## Threshold fluence and mouth radius from the depths of laser-drilled cones

### The slope-limited depth

A pulsed excimer beam of uniform fluence $F$ (energy per pulse and unit area normal to the beam) falls vertically on a horizontal glass plate and fills the mouth of a via. The model has four premises:

- The light arrives as parallel rays.
- The via is a right circular cone whose mouth radius $a$ stays fixed while its depth $z$ grows from zero in steps treated as continuous.
- The wall absorbs a fraction $A$ of the incident light, independent of angle, and the remainder does not strike the wall again.
- Material is removed as long as the absorbed energy per pulse and unit wall area exceeds $AF_t$, where $F_t$ is the threshold fluence at normal incidence.

The wall normal makes an angle $\theta$ with the beam axis, with $\tan\theta=z/a$. A wall element $dS$ intercepts a beam cross-section $\cos\theta\,dS$, so the absorbed energy per unit wall area is

$$AF\cos\theta=\frac{AFa}{\sqrt{a^2+z^2}}. \tag{1}$$

This falls as the cone deepens. For $F>F_t$ it reaches $AF_t$, and ablation stops, at the depth

$$D=a\sqrt{(F/F_t)^2-1}. \tag{2}$$

The absorbed fraction $A$ has cancelled.

### The problem

Three vias with the same unknown mouth radius are drilled in a model borosilicate glass until they stop deepening. The following readings are made for the exercise, and what follows from them describes the model glass.

| Via $i$ | $F_i$ (J/cm²) | $D_i$ (µm) |
|---|---|---|
| 1 | 2.5 | 18.9 |
| 2 | 4.0 | 43.8 |
| 3 | 8.0 | 96.6 |

Each depth has a standard uncertainty $\sigma_D$ of 0.5 µm, and each fluence a relative standard uncertainty $\eta$ of 1%. In addition, all fluences share one calibration error of relative standard uncertainty $\kappa$, equal to 5%. These errors are mutually independent and have zero mean.

Find $a$ and $F_t$ with their uncertainties from vias 1 and 3, and test the model with via 2.

### Inversion

The square of Eq. (2), $D^2=(a/F_t)^2F^2-a^2$, is a straight line in the variables $F^2$ and $D^2$. Two points fix its slope and intercept, giving

$$a^2=\frac{F_1^2D_3^2-F_3^2D_1^2}{F_3^2-F_1^2},\qquad F_t^2=\frac{F_1^2D_3^2-F_3^2D_1^2}{D_3^2-D_1^2}. \tag{3}$$

With $F_3>F_1$, both expressions are positive when $D_3/D_1>F_3/F_1$. The readings meet this condition, the two ratios being 5.11 and 3.20. Equation (3) gives a mouth radius of 24.8 µm and a threshold of 1.99 J/cm². Via 3 was therefore drilled at 4.02 times threshold.

The three readings fall close to one straight line when $D^2$ is plotted against $F^2$, although only vias 1 and 3 were used to draw it, with $a$ equal to 24.8 µm and $F_t$ to 1.99 J/cm². The line crosses zero at $F^2=F_t^2$. Below this threshold nothing is ablated, and the line is only an extrapolation to the intercept $-a^2$ at $F=0$.

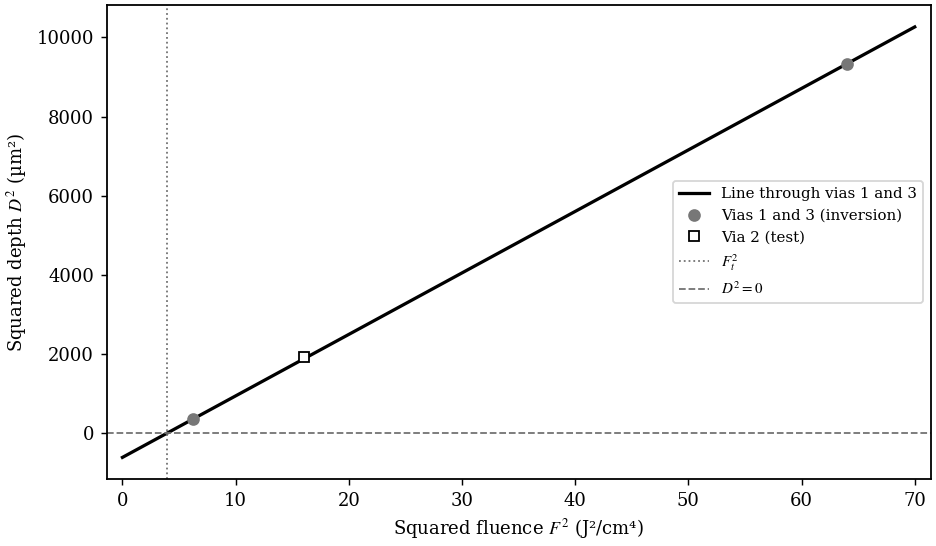

### Propagation of errors

Let $\delta$ denote a recorded or inferred value minus the true one, and work to first order in the errors. The logarithmic differential of Eq. (2) is

$$\frac{\delta D_i}{D_i}=\frac{\delta a}{a}+g_i\left(\frac{\delta F_i}{F_i}-\frac{\delta F_t}{F_t}\right),\qquad g_i=\frac{F_i^2}{F_i^2-F_t^2}.$$

Collect the data errors of each via in $e_i=\delta D_i/D_i-g_i\,\delta F_i/F_i$. Then $e_i=\delta a/a-g_i\,\delta F_t/F_t$ for $i=1,3$, with the solution

$$\frac{\delta a}{a}=\frac{g_1e_3-g_3e_1}{g_1-g_3},\qquad \frac{\delta F_t}{F_t}=\frac{e_3-e_1}{g_1-g_3}. \tag{4}$$

A common relative calibration error $k$ contributes $e_i=-g_ik$. By Eq. (4) it shifts $F_t$ by the fraction $k$ and leaves $a$ unchanged. The remaining parts of the $e_i$ are independent, with variances

$$u_i^2=(\sigma_D/D_i)^2+g_i^2\eta^2.$$

Adding the variances in Eq. (4) gives

$$\left(\frac{\sigma_a}{a}\right)^2=\frac{g_3^2u_1^2+g_1^2u_3^2}{(g_1-g_3)^2},\qquad \left(\frac{\sigma_{F_t}}{F_t}\right)^2=\frac{u_1^2+u_3^2}{(g_1-g_3)^2}+\kappa^2. \tag{5}$$

At the inferred threshold the coefficients are:

| Via $i$ | $g_i$ | $u_i$ (%) |
|---|---|---|
| 1 | 2.72 | 3.8 |
| 2 | 1.33 | 1.8 |
| 3 | 1.07 | 1.2 |

The mouth radius is thus (24.8 ± 0.8) µm and the threshold (1.99 ± 0.11) J/cm². Without the calibration term the threshold would be uncertain by 2.4%, so the calibration is the larger contribution.

The denominator $g_1-g_3$ shows why one via should lie near threshold. For $F\gg F_t$, $g\to1$ and $D$ approaches $aF/F_t$, so deep vias measure the ratio $a/F_t$ and separate its two factors poorly. Using vias 2 and 3 in Eq. (5), at the same parameters, raises the threshold uncertainty without calibration to 8.1%, although $u_2$ is smaller than $u_1$.

### Test with the third reading

For via 2, Eq. (2) predicts a depth $D_2^{\rm p}$ of 43.3 µm. By Eq. (4), the errors produce the relative residual

$$\rho=\frac{D_2-D_2^{\rm p}}{D_2^{\rm p}}=e_2-we_1-(1-w)e_3,\qquad w=\frac{g_2-g_3}{g_1-g_3}.$$

The calibration error cancels because $g_2=wg_1+(1-w)g_3$, leaving

$$\sigma_\rho^2=u_2^2+w^2u_1^2+(1-w)^2u_3^2.$$

The residual is 1.2% against a standard uncertainty of 2.1%. Via 2 is consistent with the slope-limited cone, and this agreement says nothing about the fluence calibration.

The readings were made from an assumed radius of 25 µm and an assumed threshold of 2.0 J/cm², with small offsets added to the depths before rounding. For these values via 3 has $F/F_t=4$ and a limiting depth $a\sqrt{15}$ of 96.8 µm. The inversion recovers both parameters within one standard uncertainty.